# Spurious states and dual kinetic balance

**1. Which problem is being solved.** Atomic units are used, with $c$ kept as a parameter, and $E$ includes the rest energy. For a spinor $r^{-1}(P\,\Omega_{\kappa\mu},\,iQ\,\Omega_{-\kappa\mu})$ in a central potential energy $V$, the radial Dirac equation is

$$H_\kappa\begin{pmatrix}P\\Q\end{pmatrix}=E\begin{pmatrix}P\\Q\end{pmatrix},\qquad H_\kappa=\begin{pmatrix}V+c^2&-cA_{-\kappa}\\cA_\kappa&V-c^2\end{pmatrix},\qquad A_\kappa=\frac{d}{dr}+\frac{\kappa}{r}.\tag{1}$$

Here $j=|\kappa|-1/2$ and $l(l+1)=\kappa(\kappa+1)$, so $\kappa=-1$ is $s_{1/2}$ and $\kappa=+1$ is $p_{1/2}$. Brackets denote integrals over $0<r<\infty$. For real functions vanishing at both ends, integration by parts gives $A_\kappa^\dagger=-A_{-\kappa}$. The Schrödinger kinetic operator is then

$$t_\kappa=\tfrac12A_\kappa^\dagger A_\kappa=-\frac12\frac{d^2}{dr^2}+\frac{\kappa(\kappa+1)}{2r^2}.$$

A finite basis $u_i$ gives matrices $\mathsf H_{ij}=\langle u_i|H_\kappa|u_j\rangle$ and $\mathsf S_{ij}=\langle u_i|u_j\rangle$. The solutions of $\det(\mathsf H-E\mathsf S)=0$ are called roots.

**2. What "one radial set" means for the matrix.** Take $V=-Z/r$ and $a=Z/c$, with $0<a<|\kappa|$. Expand both $P$ and $Q$ in the same $N$ real orthonormal functions $\pi_i$, which vanish at both ends and have finite integrals

$$D_{ij}=\langle\pi_i|\pi_j'\rangle=-D_{ji},\qquad W_{ij}=\langle\pi_i|r^{-1}|\pi_j\rangle=W_{ji}.$$

Let the Pauli matrices act on $(P,Q)$, and put $J=i\sigma_y$ and $w=E/c^2$. Equation (1) gives

$$\mathsf H_\kappa-E=c^2(\sigma_z-w)\otimes1-c\,J\otimes D+c\,(\kappa\sigma_x-a)\otimes W.\tag{2}$$

Because the two components share their radial functions, a constant $2\times2$ matrix can mix them without leaving the basis space.

**3. Why the sign of $\kappa$ drops out.** Choose

$$U=\begin{pmatrix}a&\kappa(1+w)\\\kappa(1-w)&a\end{pmatrix},\qquad\Delta=\det U=a^2-\kappa^2(1-w^2).$$

Multiplying out gives

$$U^T(\sigma_z-w)U=\Delta\,(\sigma_z-w),\qquad U^TJU=\Delta\,J,\qquad U^T(\kappa\sigma_x-a)U=\Delta\,(-\kappa\sigma_x-a).$$

Applied term by term to (2), these yield

$$(U\otimes1)^T(\mathsf H_\kappa-E)(U\otimes1)=\Delta\,(\mathsf H_{-\kappa}-E).\tag{3}$$

The matrices have order $2N$ and $\det(U\otimes1)=\Delta^N$, so taking determinants produces the factor $\Delta^{2N}$ on each side. It can be cancelled except at the two energies where $\Delta=0$. Two polynomials that agree at all other energies agree there too. Hence

$$\det(\mathsf H_\kappa-E)=\det(\mathsf H_{-\kappa}-E).\tag{4}$$

The roots for $\kappa$ and $-\kappa$ coincide, whatever the size of the set.

**4. Why one shared root is unphysical.** Put $k=|\kappa|$ and $\gamma=\sqrt{k^2-a^2}$. Sommerfeld's formula for the bound solutions of (1) that start as $r^\gamma$ reads

$$E_n=c^2\left[1+\frac{a^2}{(n+\gamma)^2}\right]^{-1/2},$$

with $n=0,1,\dots$ for $\kappa=-k$ and $n=1,2,\dots$ for $\kappa=+k$. Substitution in (1) confirms that the unpaired level $E_0=c^2\gamma/k$ has the solution

$$\begin{pmatrix}P\\Q\end{pmatrix}=\begin{pmatrix}1\\-a/(k+\gamma)\end{pmatrix}r^\gamma e^{-Zr/k}.\tag{5}$$

If the set spans $r^\gamma e^{-Zr/k}$, then $E_0$ is a root for $-k$, and by (4) also for $+k$, where no such level exists. Otherwise, whichever root approximates $E_0$ for $-k$ is copied to $+k$. For $k=1$ this is a "$1p_{1/2}$" state at the $1s$ energy.

Identity (3) also holds with $d/dr$ and $1/r$ in place of $D$ and $W$. For $\Delta\ne0$, therefore, $U$ taken with $\kappa=k$ maps solutions for $-k$ to solutions for $+k$. At $E_0$, however, $\Delta=0$ and $U$ annihilates the column in (5), so no partner results. The extra root enters through the determinant step, which needs finite matrices.

**5. What the single set loses.** Put $E=c^2+\eta$ and let $c\to\infty$ with $Z$ and the set fixed. For the coefficient columns $x$ of $P$ and $y$ of $Q$, the lower row of (2) gives $y=(D+\kappa W)x/2c+O(c^{-3})$. The upper row then contains the kinetic matrix $\frac12(D+\kappa W)^T(D+\kappa W)$. With $\Pi$ the projector onto the set, its expectation value is

$$\tfrac12\|\Pi A_\kappa P\|^2=\langle P|t_\kappa|P\rangle-\tfrac12\|(1-\Pi)A_\kappa P\|^2.$$

The part of $A_\kappa P$ outside the set is missing from the kinetic energy. For the single function $2Z^{3/2}re^{-Zr}$ and $\kappa=+1$, one has $D=0$ and $W=Z$. The kinetic term is $Z^2/2$ instead of $5Z^2/2$, and $\eta=Z^2/2-Z^2=-Z^2/2$, the $1s$ energy.

**6. Where the dual basis comes from.** Setting $E-V=c^2$ in the lower row of (1) gives $Q=A_\kappa P/2c$. Setting $E-V=-c^2$ in the upper row gives $P=A_{-\kappa}Q/2c$. Build each relation into a family of $N$ spinors:

$$u_i^+=\begin{pmatrix}\pi_i^+\\\frac1{2c}\left(\frac d{dr}+\frac\kappa r\right)\pi_i^+\end{pmatrix},\qquad u_i^-=\begin{pmatrix}\frac1{2c}\left(\frac d{dr}-\frac\kappa r\right)\pi_i^-\\\pi_i^-\end{pmatrix}.\tag{6}$$

In ordinary units $1/2c$ is the length $\hbar/2mc$.

The premises are now as follows. The potential and its derivative $V'$ are bounded, as for an extended nucleus. Each radial set is real, linearly independent and smooth, and decays at least exponentially together with its derivatives. Both components of every spinor vanish at $r=0$, which removes the boundary terms. A common set $\pi_i^+=\pi_i^-=\pi_i$ meets this last condition if $\pi_i=O(r^2)$.

**7. The matrix elements, written out.** Let $H^0_\kappa$ be (1) with $V=0$. Using $A_{-\kappa}A_\kappa=-2t_\kappa$,

$$H^0_\kappa u_i^+=c^2u_i^++\begin{pmatrix}t_\kappa\pi_i^+\\0\end{pmatrix},\qquad H^0_\kappa u_i^-=-c^2u_i^--\begin{pmatrix}0\\t_{-\kappa}\pi_i^-\end{pmatrix}.$$

The relation $A_\kappa^\dagger=-A_{-\kappa}$ gives the overlaps

$$\mathsf S^{\pm\pm}_{ij}=\langle\pi_i^\pm|1+\frac{t_{\pm\kappa}}{2c^2}|\pi_j^\pm\rangle,\qquad\mathsf S^{+-}_{ij}=\frac{\langle\pi_i^+|A_{-\kappa}\pi_j^-\rangle+\langle A_\kappa\pi_i^+|\pi_j^-\rangle}{2c}=0.$$

Adding the potential gives

$$\mathsf H^{\pm\pm}_{ij}=\pm c^2\mathsf S^{\pm\pm}_{ij}+\langle\pi_i^\pm|V\pm t_{\pm\kappa}|\pi_j^\pm\rangle+\frac{\langle A_{\pm\kappa}\pi_i^\pm|V|A_{\pm\kappa}\pi_j^\pm\rangle}{4c^2},$$

$$\mathsf H^{+-}_{ij}=-\frac{\langle A_\kappa\pi_i^+|t_{-\kappa}\pi_j^-\rangle+\langle\pi_i^+|V'|\pi_j^-\rangle}{2c}.$$

In the mixed block the $\kappa/r$ terms multiplying $V$ cancel. They leave $V(\pi_i^+\pi_j^-)'/2c$, which has been integrated by parts.

**8. Why both limits are right and the root is gone.** Put $E=c^2+\eta$ and let $c\to\infty$ with $V$ and the radial sets fixed. The $--$ block of $\mathsf H-E\mathsf S$ is $-2c^2\langle\pi_i^-|\pi_j^-\rangle+O(1)$, and the mixed block is $O(c^{-1})$. Eliminating the coefficients of $u^-$ therefore changes the $++$ block by $O(c^{-4})$. For $E=-c^2-\eta$ the families exchange roles. The limiting equations are

$$\det\langle\pi_i^\pm|\,t_{\pm\kappa}\pm V-\eta\,|\pi_j^\pm\rangle=0,\qquad E=\pm(c^2+\eta).\tag{7}$$

Each has $N$ roots, so together they account for all $2N$. They are Rayleigh–Ritz problems for an electron and a positron, with the full kinetic operators and no projector.

For $V\ge-Z/r$ and $\kappa=+k$, where $l=k$, the variational principle bounds every electron root of (7) by the lowest Coulomb level of that $l$:

$$\eta\ge-\frac{Z^2}{2(k+1)^2}>-\frac{Z^2}{2k^2}=\lim_{c\to\infty}(E_0-c^2).$$

The spurious root is thus excluded for $c\to\infty$ at fixed basis. Comment 10 treats a finite $c$ by diagonalisation.

**9. What the exchange symmetry requires.** The matrix $\sigma_x$ exchanges $P$ and $Q$. From (1) and (6),

$$\sigma_xH_\kappa[V]\sigma_x=-H_{-\kappa}[-V],\qquad\sigma_xu^\pm_\kappa[\pi]=u^\mp_{-\kappa}[\pi],$$

where square brackets show the potential or radial function used. The exchange therefore maps the dual basis for $\kappa$ onto that for $-\kappa$, provided the sets $\pi^+$ and $\pi^-$ are interchanged too. For a common set this proviso is met automatically. Since $\sigma_x$ preserves overlaps, each root $E$ for $(V,\kappa)$ gives a root $-E$ for $(-V,-\kappa)$ with $P$ and $Q$ exchanged, at any $c$.

**10. Illustration: g factor and hyperfine sum for Bi⁸²⁺.** Now use units $\hbar=m=c=1$, with $Z$ = 83 and $a=Z\alpha$ = 0.6057. The model nucleus has a point magnetic dipole and a Gaussian charge of assumed root-mean-square radius $R$ = 5.5 fm, so that

$$V=-\frac ar\,\operatorname{erf}(r/b),\qquad b=\sqrt{2/3}\,R.$$

Take exponents $\zeta_i=\zeta_0\rho^i$ for $i=0,\dots,N-1$, with assumed values $N$ = 20, $\zeta_0$ = 0.004 and $\rho$ = 2.3. The single set spans the functions $re^{-\zeta_ir^2}$. The dual basis uses $r^{l+1}e^{-\zeta_ir^2}$, with $l$ belonging to $\kappa$ for $\pi^+$ and to $-\kappa$ for $\pi^-$. The table gives $E-mc^2$ in keV for the lowest level or root above $-mc^2$.

| Calculation | $\kappa=-1$ | $\kappa=+1$ |
|---|---|---|
| Sommerfeld formula, point charge | -104.39 | -26.80 |
| Single set, point charge | -104.39 | -104.39 |
| Single set, Gaussian charge | -104.32 | -58.66 |
| Dual basis, Gaussian charge | -104.32 | -26.80 |

With the single set, the $\kappa=+1$ root lies below the $2p_{1/2}$ level for either charge distribution. The dual entries agree with Sommerfeld's $1s$ and $2p_{1/2}$ values within 1%, so the spurious root is absent.

The nuclear charge number $Z$ is varied in the figure for Sommerfeld's point-charge $1s_{1/2}$ and $2p_{1/2}$ levels, and the three $\kappa=+1$ roots of the table are marked at $Z$ = 83, with $N$ = 20 and, for the Gaussian charge, $R$ = 5.5 fm. The single-set root falls on the $1s_{1/2}$ curve for a point charge and between the two curves for the Gaussian charge. Only the dual-basis root lies on the $2p_{1/2}$ curve, the lowest physical level for this $\kappa$.

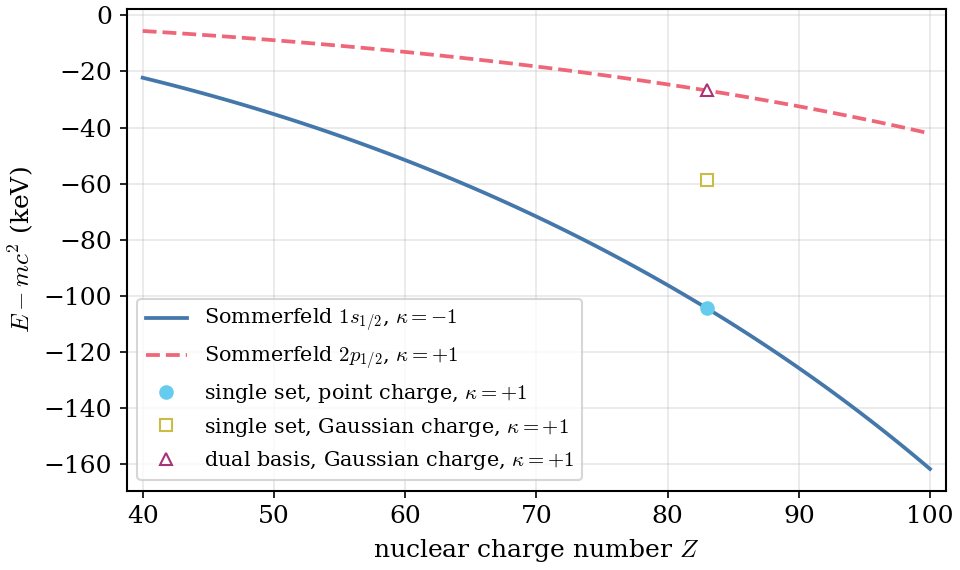

Within one $\kappa$, the Dirac couplings to a uniform magnetic field and to the nuclear dipole have the radial operators $r\sigma_x$ and $\sigma_x/r^2$. For a normalised state $\phi$, the Dirac formula for the Landé factor is $g=\kappa\langle r\sigma_x\rangle/[j(j+1)]$. Define

$$X[O]=\sum_{\nu\ne\phi}\frac{\langle\phi|\sigma_x/r^2|\nu\rangle\langle\nu|O|\phi\rangle}{E_\phi-E_\nu},$$

summed over the other states of the same $\kappa$, including those below $-mc^2$. Then $X[r\sigma_x]$ is this channel's radial sum in the second-order hyperfine correction to $g$.

Equation (1) gives $[H_\kappa,rJ]=2r\sigma_x+1-2\kappa\sigma_z$, so for $\nu\ne\phi$

$$\langle\nu|r\sigma_x|\phi\rangle=\kappa\langle\nu|\sigma_z|\phi\rangle-\tfrac12(E_\phi-E_\nu)\langle\nu|rJ|\phi\rangle.$$

Closure, with $\langle\phi|rJ|\phi\rangle=0$ and $\sigma_xJ=-\sigma_z$, turns this into a sum rule for the complete spectrum:

$$X[r\sigma_x]=\kappa X[\sigma_z]+\tfrac12\langle\sigma_z/r\rangle.\tag{8}$$

Summing over the roots of the dual basis gives the following values for the model nucleus.

| State | $g$ | $\langle\sigma_x/r^2\rangle$ | $X[r\sigma_x]$ | Right side of (8) |
|---|---|---|---|---|
| $1s_{1/2}$ | 1.728 | −0.842 | 1.11 | 1.11 |
| $2p_{1/2}$ | 0.5967 | 0.0464 | 0.130 | 0.130 |

For both states the finite spectrum satisfies (8) within 1%, with no root discarded.